# The vector light shift of an alkali ground state

## Premises and conventions

An alkali atom is described as one valence electron of spin $S=\tfrac12$ outside closed shells, with a nucleus of spin $I$. The ground term has $L=0$, $J=\tfrac12$ and hyperfine levels $F=I\pm\tfrac12$. The excited term has $L'=1$ and splits into $J'=\tfrac12$ (D1 line, index $i=1$) and $J'=\tfrac32$ (D2 line, index $i=2$). The angular frequencies $\omega_1$ and $\omega_2$ of the lines are counted from the ground level $F$ under study, and $\Delta_{\rm fs}=\omega_2-\omega_1>0$. Angular momenta are in units of $\hbar$; other quantities are in SI units.

The light field and its intensity are

$$\mathbf E=\tfrac12\left(\boldsymbol{\mathcal E}e^{-i\omega t}+\text{c.c.}\right),\qquad \boldsymbol{\mathcal E}=\mathcal E_0\mathbf u,\qquad \mathcal I=\tfrac12\varepsilon_0c\,\mathcal E_0^2,$$

with $\mathbf u^*\!\cdot\mathbf u=1$. The detunings are $\Delta_i=\omega-\omega_i$. The interaction is $-\mathbf d\cdot\mathbf E$, and the dipole operator has the spherical components $d_0=d_z$ and $d_{\pm1}=\mp(d_x\pm id_y)/\sqrt2$.

Four premises are used.

1. The light couples the ground term to this one $p$ term, whose two fine-structure levels share one radial function.
2. The detunings satisfy $|\Delta_i|\ll\omega_i$, and the counter-rotating terms are dropped.
3. The $|\Delta_i|$ are large compared with the linewidth, the optical Rabi frequency, the Zeeman splittings and the excited hyperfine splittings. These are left out of the energy denominators.
4. Light shifts and Zeeman energies are small compared with the ground hyperfine splitting, so both are evaluated within one level $F$.

The Wigner-Eckart theorem for a tensor of rank $k$ is taken in the form

$$\langle j'm'|T^k_q|jm\rangle=(-1)^{j'-m'}\begin{pmatrix}j'&k&j\\-m'&q&m\end{pmatrix}\langle j'\|T^k\|j\rangle. \tag{1}$$

If $j_1$ and $j_2$ are coupled to $j$ and $\mathbf d$ acts on the first part, Racah's reduction formula gives

$$|\langle j_1'j_2j'\|d\|j_1j_2j\rangle|^2=(2j+1)(2j'+1)\begin{Bmatrix}j_1'&j'&j_2\\ j&j_1&1\end{Bmatrix}^2|\langle j_1'\|d\|j_1\rangle|^2. \tag{2}$$

## Problem 1. One dipole constant for both lines

Let $d_{sp}=|\langle L'=1,m_L'=0|d_z|L=0\rangle|$. Express the reduced matrix elements of the two D lines through $d_{sp}$, and relate $d_{sp}$ to the rate of spontaneous emission.

**Solution.** The 3j symbol in (1) for $j'=1$, $k=1$, $j=0$ has the square $\tfrac13$, so $|\langle L'\|d\|L\rangle|^2=3d_{sp}^2$. The dipole acts on the orbit and leaves the spin alone. We therefore use (2) with $j_1=0$, $j_1'=1$ and $j_2=j=\tfrac12$. The 6j symbol contains a zero, and its square is $1/[(2L'+1)(2S+1)]=\tfrac16$ for both values of $J'$. Hence

$$|\langle J'\|d\|J\rangle|^2=2(2J'+1)\cdot\tfrac16\cdot3d_{sp}^2=(2J'+1)\,d_{sp}^2. \tag{3}$$

The D2 line has twice the strength of the D1 line. The golden-rule rate of electric dipole emission from the level $J'$ is

$$\Gamma_i=\frac{\omega_i^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{|\langle J'\|d\|J\rangle|^2}{2J'+1}=\frac{\omega_i^3d_{sp}^2}{3\pi\varepsilon_0\hbar c^3}.$$

We define a reference frequency and a reference linewidth by

$$\omega_0=\frac{2\omega_1+\omega_2}{3},\qquad \Gamma=\frac{\omega_0^3d_{sp}^2}{3\pi\varepsilon_0\hbar c^3}. \tag{4}$$

Then $\Gamma_i=(\omega_i/\omega_0)^3\,\Gamma$, and the single constant $\Gamma$ fixes the strength of both lines.

## Problem 2. The ranks of the light-shift operator

Write down the second-order effective Hamiltonian of the ground term. Show that it contains parts of rank 0 and rank 1 and no part of rank 2.

**Solution.** Absorption is driven by $-\tfrac12\boldsymbol{\mathcal E}\cdot\mathbf d$. The initial state lies an energy $\hbar\Delta_i$ above the intermediate state, which has one photon fewer. By premise 3 all sublevels of one line share this denominator. The sum over their states $|F'm'\rangle$ is then, by completeness, the projector $\Pi_i$ onto the electronic level $J'$ times the unit operator of the nucleus. Second-order perturbation theory gives

$$V=\frac{\mathcal E_0^2}{4\hbar}\left(\frac{T_1}{\Delta_1}+\frac{T_2}{\Delta_2}\right),\qquad T_i=(\mathbf u^*\!\cdot\mathbf d)\,\Pi_i\,(\mathbf u\cdot\mathbf d). \tag{5}$$

Each $T_i$ is thus an operator on the two electronic states with $J=\tfrac12$.

The projector commutes with rotations, so $d_a\Pi_id_b$, with Cartesian indices $a$ and $b$, transforms as a product of two vectors. It splits into three irreducible parts:

- The trace has rank 0 and is contracted with $\mathbf u^*\!\cdot\mathbf u=1$. By (1) it is a multiple of the unit operator.
- The antisymmetric part has rank 1 and is contracted with $\mathbf u^*\times\mathbf u$. By (1) all vector operators within one level are proportional to each other, so this part is a multiple of $\mathbf J$.
- The symmetric traceless part has rank 2. Its 3j symbol in (1) vanishes, because $\tfrac12$, $2$, $\tfrac12$ violate the triangle condition.

It follows that

$$T_i=d_{sp}^2\,(a_i+b_i\,\mathbf C\cdot\mathbf J),\qquad \mathbf C=-i\,\mathbf u^*\times\mathbf u, \tag{6}$$

with numbers $a_i$ and $b_i$ that do not depend on the polarisation. The vector $\mathbf C=2\,\mathrm{Re}\,\mathbf u\times\mathrm{Im}\,\mathbf u$ is real, and its length is at most 1. It is zero for linear polarisation. For $\sigma^\pm$ light, $\mathbf u=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, it equals $\pm\hat{\mathbf z}$.

## Problem 3. The four coefficients

(a) Find $a_i$ and $b_i$ from the line strengths for $\sigma^+$ light. (b) Confirm the result for arbitrary polarisation by writing the projectors through $\mathbf L\cdot\mathbf S$.

**Solution.** (a) For $\sigma^+$ light $\mathbf u\cdot\mathbf d=-d_{+1}$ and $\mathbf C=\hat{\mathbf z}$. The diagonal element of $T_i$ is $|\langle J',m_J+1|d_{+1}|J,m_J\rangle|^2$. By (1) and (3) this is $d_{sp}^2$ times $2J'+1$ times a squared 3j symbol, that is, $d_{sp}^2$ times a squared Clebsch-Gordan coefficient:

$$a_i+b_im_J=\langle\tfrac12\,m_J;1\,1|J',m_J+1\rangle^2 .$$

The coefficient $a_i$ is the mean of the two values, and $b_i$ is their difference.

| Line | $m_J=+\tfrac12$ | $m_J=-\tfrac12$ | $a_i$ | $b_i$ |
|---|---|---|---|---|
| D1 | $0$ | $2/3$ | $1/3$ | $-2/3$ |
| D2 | $1$ | $1/3$ | $2/3$ | $+2/3$ |

Therefore

$$T_1=\frac{d_{sp}^2}{3}\,(1-2\,\mathbf C\cdot\mathbf J),\qquad T_2=\frac{d_{sp}^2}{3}\,(2+2\,\mathbf C\cdot\mathbf J). \tag{7}$$

(b) In the $p$ term, $\mathbf L\cdot\mathbf S$ has the eigenvalue $-1$ for $J'=\tfrac12$ and $+\tfrac12$ for $J'=\tfrac32$. The projectors are therefore

$$\Pi_1=\tfrac13(1-2\,\mathbf L\cdot\mathbf S),\qquad \Pi_2=\tfrac13(2+2\,\mathbf L\cdot\mathbf S).$$

Choose real Cartesian orbitals with $\langle p_a|d_b|s\rangle=d_{sp}\delta_{ab}$. The operator $\mathbf u\cdot\mathbf d$ takes $|s\rangle$ to $d_{sp}|\mathbf u\rangle$, where $|\mathbf u\rangle=\sum_au_a|p_a\rangle$. In this basis $\langle p_a|L_n|p_b\rangle=-i\epsilon_{nab}$, so

$$\langle\mathbf u|\mathbf L|\mathbf u\rangle=-i\,\mathbf u^*\times\mathbf u=\mathbf C.$$

Thus $\mathbf L\cdot\mathbf S$ is replaced by $\mathbf C\cdot\mathbf S$. Since $\mathbf S=\mathbf J$ in the ground term, (7) follows again. The vector parts of the two lines are equal and opposite, and $T_1+T_2=d_{sp}^2$.

## Problem 4. The cancellation of rank 2 among hyperfine levels

A level with $F\ge1$ admits a tensor of rank 2, which for light polarised along $z$ appears as a shift proportional to $m_F^2-F(F+1)/3$. Take $F=I+\tfrac12$ with $I\ge1$. Show that each excited level with $|F'-F|\le1$ contributes a term in $m_F^2$, and that these terms cancel within each line. What remains if the excited hyperfine splittings are kept in the denominators?

**Solution.** By (1) the strength of the transition to $F'$, in units of $d_{sp}^2$, is $R_{F'}w_{F'}$. Here $w_{F'}$ is the squared 3j symbol with $q=0$, and $R_{F'}$ follows from (2) and (3):

$$R_{F'}=(2F+1)(2F'+1)(2J'+1)\begin{Bmatrix}J'&F'&I\\F&\tfrac12&1\end{Bmatrix}^2 .$$

The three squared 3j symbols are

$$w_{F+1}=\frac{(F+1)^2-m_F^2}{(F+1)(2F+1)(2F+3)},\qquad w_F=\frac{m_F^2}{F(F+1)(2F+1)},$$

$$w_{F-1}=\frac{F^2-m_F^2}{F(2F-1)(2F+1)}.$$

Inserting the closed forms of the 6j symbols with one argument equal to 1 gives the table, in which $\beta_{F'}$ is the coefficient of $m_F^2$ in $R_{F'}w_{F'}$.

| Line | $F'$ | $R_{F'}$ | $\beta_{F'}$ |
|---|---|---|---|
| D1 | $F$ | $\frac{(F+1)(2F+1)}{3F}$ | $\frac{1}{3F^2}$ |
| D1 | $F-1$ | $\frac{4F^2-1}{3F}$ | $-\frac{1}{3F^2}$ |
| D2 | $F+1$ | $2F+3$ | $-\frac{1}{(F+1)(2F+1)}$ |
| D2 | $F$ | $\frac{4F^2-1}{3F}$ | $\frac{2F-1}{3F^2(F+1)}$ |
| D2 | $F-1$ | $\frac{(F-1)(2F-1)}{3F}$ | $-\frac{F-1}{3F^2(2F+1)}$ |

The two D1 coefficients cancel. The three D2 coefficients, brought to the denominator $3F^2(F+1)(2F+1)$, have the numerator

$$-3F^2+(4F^2-1)-(F^2-1)=0.$$

The terms independent of $m_F$ add up to $\tfrac13$ for D1 and $\tfrac23$ for D2, in agreement with (7) for $\mathbf C=0$.

Now let the level $F'$ lie $\hbar\eta_{F'}$ above the reference energy of its line. Because $\sum\beta_{F'}=0$, we may subtract $1/\Delta_i$ from each reciprocal denominator:

$$\sum_{F'}\frac{\beta_{F'}}{\Delta_i-\eta_{F'}}=\sum_{F'}\frac{\beta_{F'}\,\eta_{F'}}{\Delta_i(\Delta_i-\eta_{F'})}.$$

The remainder of rank 2 is of order $\eta/\Delta_i^2$, while the scalar part of the same line is of order $1/\Delta_i$. Premise 3 drops terms of this relative order, $\eta/\Delta_i$.

## Problem 5. The shift of a hyperfine sublevel

Project $V$ onto a level $F>0$ and find the shift of the state $|F,m_F\rangle$ in terms of $\Gamma$ and $\mathcal I$.

**Solution.** By (1), $\mathbf J$ is proportional to $\mathbf F$ within the level. The factor follows from the scalar product with $\mathbf F$, using $2\,\mathbf J\cdot\mathbf F=F(F+1)+\tfrac34-I(I+1)$:

$$2\mathbf J\to g_F\mathbf F,\qquad g_F=\frac{F(F+1)+\tfrac34-I(I+1)}{F(F+1)}=\pm\frac{2}{2I+1} \tag{8}$$

for $F=I\pm\tfrac12$. This $g_F$ is the Landé factor when the electron $g$ factor is set to 2 and the nuclear magnetic moment is omitted.

The common prefactor in (5) and (7) follows from (4) and $\mathcal E_0^2=2\mathcal I/\varepsilon_0c$:

$$A=\frac{d_{sp}^2\mathcal E_0^2}{12\hbar}=\frac{1}{12\hbar}\cdot\frac{3\pi\varepsilon_0\hbar c^3\Gamma}{\omega_0^3}\cdot\frac{2\mathcal I}{\varepsilon_0c}=\frac{\pi c^2\Gamma\mathcal I}{2\omega_0^3}. \tag{9}$$

The operator within the level is then

$$V=A\left[\frac{2+g_F\,\mathbf C\cdot\mathbf F}{\Delta_2}+\frac{1-g_F\,\mathbf C\cdot\mathbf F}{\Delta_1}\right]. \tag{10}$$

Suppose that $\mathbf C$ lies along $z$, or that a bias field along $z$ produces a Zeeman splitting large compared with the off-diagonal elements of $V$. The shift is then the diagonal element. With $\mathcal P=C_z$, which is $\pm1$ for $\sigma^\pm$ light and 0 for linear polarisation,

$$\boxed{U=\frac{\pi c^2\Gamma\mathcal I}{2\omega_0^3}\left[\frac{2+\mathcal Pg_Fm_F}{\Delta_2}+\frac{1-\mathcal Pg_Fm_F}{\Delta_1}\right]} \tag{11}$$

under premises 1 to 4.

As a check, take $m_F=F=I+\tfrac12$ and $\sigma^+$ light, so that $\mathcal Pg_Fm_F=1$. The D1 term vanishes, as it must, because $J'=\tfrac12$ has no sublevel with $m'=F+1$. The D2 term becomes $\frac{3A}{\Delta_2}=\frac{d_{sp}^2\mathcal E_0^2}{4\hbar\Delta_2}$, the shift of a two-level atom with dipole moment $d_{sp}$.

## Problem 6. The fictitious magnetic field

Write the part of rank 1 as a Zeeman interaction and compare it with the scalar part. Where does the scalar part vanish?

**Solution.** Let $\Delta=\omega-\omega_0$. By (4), $\Delta_1=\Delta+\tfrac13\Delta_{\rm fs}$ and $\Delta_2=\Delta-\tfrac23\Delta_{\rm fs}$. Hence $2\Delta_1+\Delta_2=3\Delta$ and $\Delta_1-\Delta_2=\Delta_{\rm fs}$. Collecting the terms of (10) gives

$$V=U_s+\kappa\,g_F\,\mathbf C\cdot\mathbf F,\qquad U_s=\frac{3A\Delta}{\Delta_1\Delta_2},\qquad \kappa=\frac{A\Delta_{\rm fs}}{\Delta_1\Delta_2}. \tag{12}$$

A magnetic field $\mathbf B$ contributes $g_F\mu_B\,\mathbf B\cdot\mathbf F$ to the Hamiltonian. The part of rank 1 therefore acts within the level as the field

$$\mathbf B_{\rm fic}=\frac{\kappa}{\mu_B}\,\mathbf C, \tag{13}$$

which adds as a vector to a real field. It is parallel to $\mathbf C$ outside the doublet and antiparallel between the lines, where $\Delta_1\Delta_2<0$.

For $\Delta\ne0$ the ratio of the vector shift to the scalar shift is

$$\frac{U-U_s}{U_s}=\mathcal Pg_Fm_F\,\frac{\Delta_{\rm fs}}{3\Delta}. \tag{14}$$

For $|\Delta|\gg\Delta_{\rm fs}$ the scalar part $U_s$ falls off as $1/\Delta$ and $\kappa\simeq A\Delta_{\rm fs}/\Delta^2$, so the vector part falls off with one more power of the detuning. It vanishes for $\Delta_{\rm fs}\to0$, because (5) then contains the sum $T_1+T_2$, which is independent of the spin.

The scalar part vanishes at $\Delta=0$, one third of the way from D1 to D2. At this tune-out frequency $\Delta_1\Delta_2=-\tfrac29\Delta_{\rm fs}^2$, and the light acts as a pure fictitious field with $\kappa=-9A/2\Delta_{\rm fs}$.

## Problem 7. Photon scattering

Find the total rate of photon scattering, summed over all final ground states. Set the frequency of the emitted photon equal to $\omega_0$ in the emission rate.

**Solution.** To first order, the light adds to a ground state $|g\rangle$ the excited component

$$|e\rangle=-\frac{\mathcal E_0}{2\hbar}\sum_i\frac{\Pi_i\,(\mathbf u\cdot\mathbf d)\,|g\rangle}{\Delta_i}.$$

The golden rule, summed over photon modes and final states, gives the rate

$$\gamma=\frac{\omega_0^3}{3\pi\varepsilon_0\hbar c^3}\sum_a\langle e|d_a\Pi_gd_a|e\rangle,$$

where $\Pi_g$ projects onto the ground term. In the Cartesian basis of Problem 3, $\sum_ad_a\Pi_gd_a=d_{sp}^2\sum_a|p_a\rangle\langle p_a|$, which is $d_{sp}^2$ times the unit operator of the $p$ term. By (4), $\gamma=\Gamma\langle e|e\rangle$. Since $\Pi_1\Pi_2=0$, the norm has no cross term between the lines, and it contains the same operators $T_i$ as the shift:

$$\gamma=\frac{A\Gamma}{\hbar}\left[\frac{2+g_F\,\mathbf C\cdot\langle\mathbf F\rangle}{\Delta_2^2}+\frac{1-g_F\,\mathbf C\cdot\langle\mathbf F\rangle}{\Delta_1^2}\right]. \tag{15}$$

## Problem 8. Raman coupling as a moving fictitious field

An atom of mass $M$ in a level with $g_F>0$ sits in a bias field $B_0\hat{\mathbf z}$, with Larmor frequency $\omega_Z=g_F\mu_BB_0/\hbar$. Two beams, each of intensity $\mathcal I$, travel in opposite directions along $x$. One runs along $+x$, is polarised along $z$ and has the frequency $\omega+\delta/2$. The other runs along $-x$, is polarised along $y$ and has the frequency $\omega-\delta/2$. The difference $\delta$ is close to $\omega_Z$ and small compared with the $|\Delta_i|$, and both wave numbers are set to $k_L=\omega/c$. Find the Rabi frequency for $m_F\to m_F+1$ and the resonance condition for an atom at rest.

**Solution.** With $\theta=2k_Lx-\delta t$ the total amplitude is

$$\boldsymbol{\mathcal E}=\mathcal E_0\left(\hat{\mathbf z}\,e^{i\theta/2}+\hat{\mathbf y}\,e^{-i\theta/2}\right).$$

It varies slowly on the time scale $1/|\Delta_i|$, so (12) applies at each position and instant. The two bilinear forms that enter are

$$\boldsymbol{\mathcal E}^*\!\cdot\boldsymbol{\mathcal E}=2\mathcal E_0^2,\qquad -i\,\boldsymbol{\mathcal E}^*\times\boldsymbol{\mathcal E}=-i\mathcal E_0^2\left(e^{i\theta}-e^{-i\theta}\right)\hat{\mathbf x}=2\mathcal E_0^2\sin\theta\;\hat{\mathbf x}.$$

The intensity is uniform, and $\mathbf C=\hat{\mathbf x}\sin\theta$. From here on $A$, $U_s$ and $\kappa$ refer to one beam, so that

$$V=2U_s+2\kappa\,g_FF_x\sin\theta. \tag{16}$$

The second term is a running wave of transverse fictitious field with amplitude $2|\kappa|/\mu_B$.

Write $F_x=\tfrac12(F_++F_-)$. In the frame that rotates with the Larmor precession, the products $F_+e^{-i\theta}$ and $F_-e^{i\theta}$ oscillate at $\delta+\omega_Z$. We drop them, on the further premise that the coupling is weak compared with $\hbar\omega_Z$. This leaves

$$V_R=\frac{\kappa g_F}{2i}\left(F_+e^{i\theta}-F_-e^{-i\theta}\right).$$

The first term raises $m_F$ by one and transfers the momentum $2\hbar k_L$. Defining the Rabi frequency by setting the modulus of its matrix element equal to $\hbar\Omega/2$, we obtain

$$\hbar\Omega=\frac{A\Delta_{\rm fs}}{|\Delta_1\Delta_2|}\;g_F\sqrt{F(F+1)-m_F(m_F+1)}. \tag{17}$$

The scalar shift is the same for both states and drops out of the resonance condition. With the recoil energy $E_r=\hbar^2k_L^2/2M$, an atom at rest is resonant at

$$\hbar\delta=\hbar\omega_Z+4E_r. \tag{18}$$

The following step, from the momentum $2\hbar k_L$ to $4\hbar k_L$, costs the kinetic energy $12E_r$ and is therefore off resonance by $8E_r$.

## Problem 9. The working point between D1 and D2

A model alkali atom has the assumed nuclear spin $I=$ 4. It starts at rest in $F=\tfrac92$, $m_F=-\tfrac92$ and is driven resonantly to $m_F=-\tfrac72$ by the beams of Problem 8. Put $\xi=\Delta_1/\Delta_{\rm fs}$ with $0<\xi<1$. Find the mean number $N_\pi$ of photons scattered during a $\pi$ pulse, and minimise it.

**Solution.** Equation (8) gives $g_F=\tfrac29$. The square root in (17) is 3 for the first step and 4 for the step from $-\tfrac72$ to $-\tfrac52$. With $\Delta_2=-(1-\xi)\Delta_{\rm fs}$, equations (17) and (12) become

$$\hbar\Omega=\frac{2A}{3\Delta_{\rm fs}}\,\frac{1}{\xi(1-\xi)},\qquad 2U_s=\frac{2A}{\Delta_{\rm fs}}\,\frac{1-3\xi}{\xi(1-\xi)}. \tag{19}$$

The state $m_F=-\tfrac52$ is coupled by the matrix element $\tfrac12\cdot\tfrac43\hbar\Omega$ and is off resonance by $8E_r$. Its first-order admixture has the amplitude $\hbar\Omega/12E_r$. We take this amplitude to be small and keep two states, so that a $\pi$ pulse lasts $\pi/\Omega$.

The spin-dependent part of (15) is proportional to $\langle F_x\sin\theta\rangle$, whose resonant part is proportional to $\langle V_R\rangle$. On resonance $V_R$ is, up to a constant, the whole two-state Hamiltonian in the rotating frame. Its expectation value is conserved and keeps the initial value zero. The two beams therefore scatter at the constant rate

$$\gamma=\frac{2A\Gamma}{\hbar\Delta_{\rm fs}^2}\left[\frac{2}{(1-\xi)^2}+\frac1{\xi^2}\right], \tag{20}$$

and

$$N_\pi=\frac{\pi\gamma}{\Omega}=\frac{3\pi\Gamma}{\Delta_{\rm fs}}\left[\frac{2\xi}{1-\xi}+\frac{1-\xi}{\xi}\right]. \tag{21}$$

The intensity has cancelled. The two terms in the bracket have the product 2, so by the inequality of the arithmetic and geometric means their sum is at least $2\sqrt2$. Equality holds for $1-\xi=\sqrt2\,\xi$, which gives

$$\xi=\sqrt2-1,\qquad N_\pi^{\min}=\frac{6\sqrt2\,\pi\Gamma}{\Delta_{\rm fs}}.$$

At the tune-out point $\xi=\tfrac13$ and at the midpoint $\xi=\tfrac12$ the bracket has the same value, and $N_\pi=9\pi\Gamma/\Delta_{\rm fs}$ at both.

## Problem 10. Numbers for the model atom

The atom of Problem 9 has the mass 40 amu. Its other parameters are assumed round values, so the results are those of the model:

- D1 and D2 wavelengths of 770 nm and 767 nm;
- a linewidth $\Gamma/2\pi$ of 6 MHz;
- a ground hyperfine splitting of 1 GHz;
- excited hyperfine levels within 200 MHz of the reference frequency of their line.

Each beam has the intensity 5 W/cm², and the bias field is 0.1 mT. (a) Evaluate the scalar shift, the Raman coupling and the scattering at the three working points of Problem 9. (b) Describe the pulse at the tune-out point. (c) Check the premises there.

**Solution.** (a) The wavelengths give a fine-structure splitting $\Delta_{\rm fs}/2\pi$ of 1.52 THz. Equation (4) gives $d_{sp}=$ 2.91 $ea_0$, with $e$ the elementary charge and $a_0$ the Bohr radius. By (9), the energy scale $A/\Delta_{\rm fs}$ in (19), divided by $h$, is 2.86 kHz. Equations (19) to (21) then give the table.

| $\xi$ | Wavelength (nm) | $2U_s/h$ (kHz) | $\Omega/2\pi$ (kHz) | $\gamma$ (1/s) | $N_\pi$ |
|---|---|---|---|---|---|
| $1/3$ | 769.00 | 0 | 8.57 | 1.91 | 1.11 × 10⁻⁴ |
| $\sqrt2-1$ | 768.75 | −5.71 | 7.85 | 1.65 | 1.05 × 10⁻⁴ |
| $1/2$ | 768.50 | −11.4 | 7.62 | 1.70 | 1.11 × 10⁻⁴ |

(b) At $\xi=\tfrac13$ the fictitious field in (16) has the amplitude 0.00184 mT, and $\hbar\Omega=\frac{3A}{\Delta_{\rm fs}}$. The recoil energy $E_r/h$ is 8.43 kHz, so the coupling is $\hbar\Omega=$ 1.02 $E_r$. The Larmor frequency $\omega_Z/2\pi$ is 311 kHz, and (18) puts the resonance at a difference frequency $\delta/2\pi$ of 345 kHz. The $\pi$ pulse lasts 0.0584 ms.

(c) Premise 1 defines the model. For premise 2, the larger detuning gives $|\Delta_2|/\omega_2=$ 0.0026. For premise 3, the smaller detuning $\Delta_1/2\pi$ is 508 GHz. Relative to it, the excited hyperfine offsets are at most 3.9 × 10⁻⁴ and the optical Rabi frequency $d_{sp}\mathcal E_0/\hbar$ is 4.5 × 10⁻⁴; the linewidth and the Larmor frequency are smaller still. For premise 4, the ratio of the Zeeman splitting to the ground hyperfine splitting is 3.1 × 10⁻⁴, and the fictitious field is weaker than the bias field. The four ratios quoted are below 0.01.

The two approximations of Problems 8 and 9 are governed by $\Omega/\omega_Z=$ 0.028 and by the squared admixture $(\hbar\Omega/12E_r)^2=$ 0.0072.

At 769.00 nm the model atom is thus transferred from $m_F=-\tfrac92$ to $m_F=-\tfrac72$ by the part of rank 1 alone, with no scalar shift. It scatters on average 1.11 × 10⁻⁴ photons per $\pi$ pulse, which is 6.1 percent above the minimum between the lines.

The minimisation of (21) is shown in the figure, where $N_\pi$ and its two terms are plotted against $\xi$ for $\Gamma/2\pi=$ 6 MHz and $\Delta_{\rm fs}/2\pi=$ 1.52 THz; the curves do not depend on the intensity. The D1 term, proportional to $(1-\xi)/\xi$, falls as the D2 term, proportional to $2\xi/(1-\xi)$, rises, and their sum has its least value, 1.05 × 10⁻⁴, where they cross at $\xi=\sqrt2-1$. The minimum is shallow, so removing the scalar shift by working at the tune-out point $\xi=\tfrac13$ costs little extra scattering.

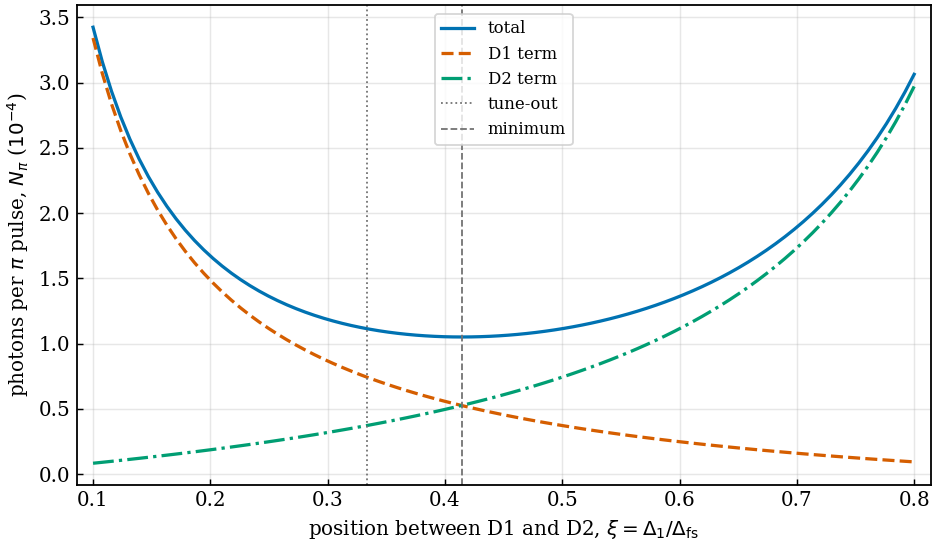

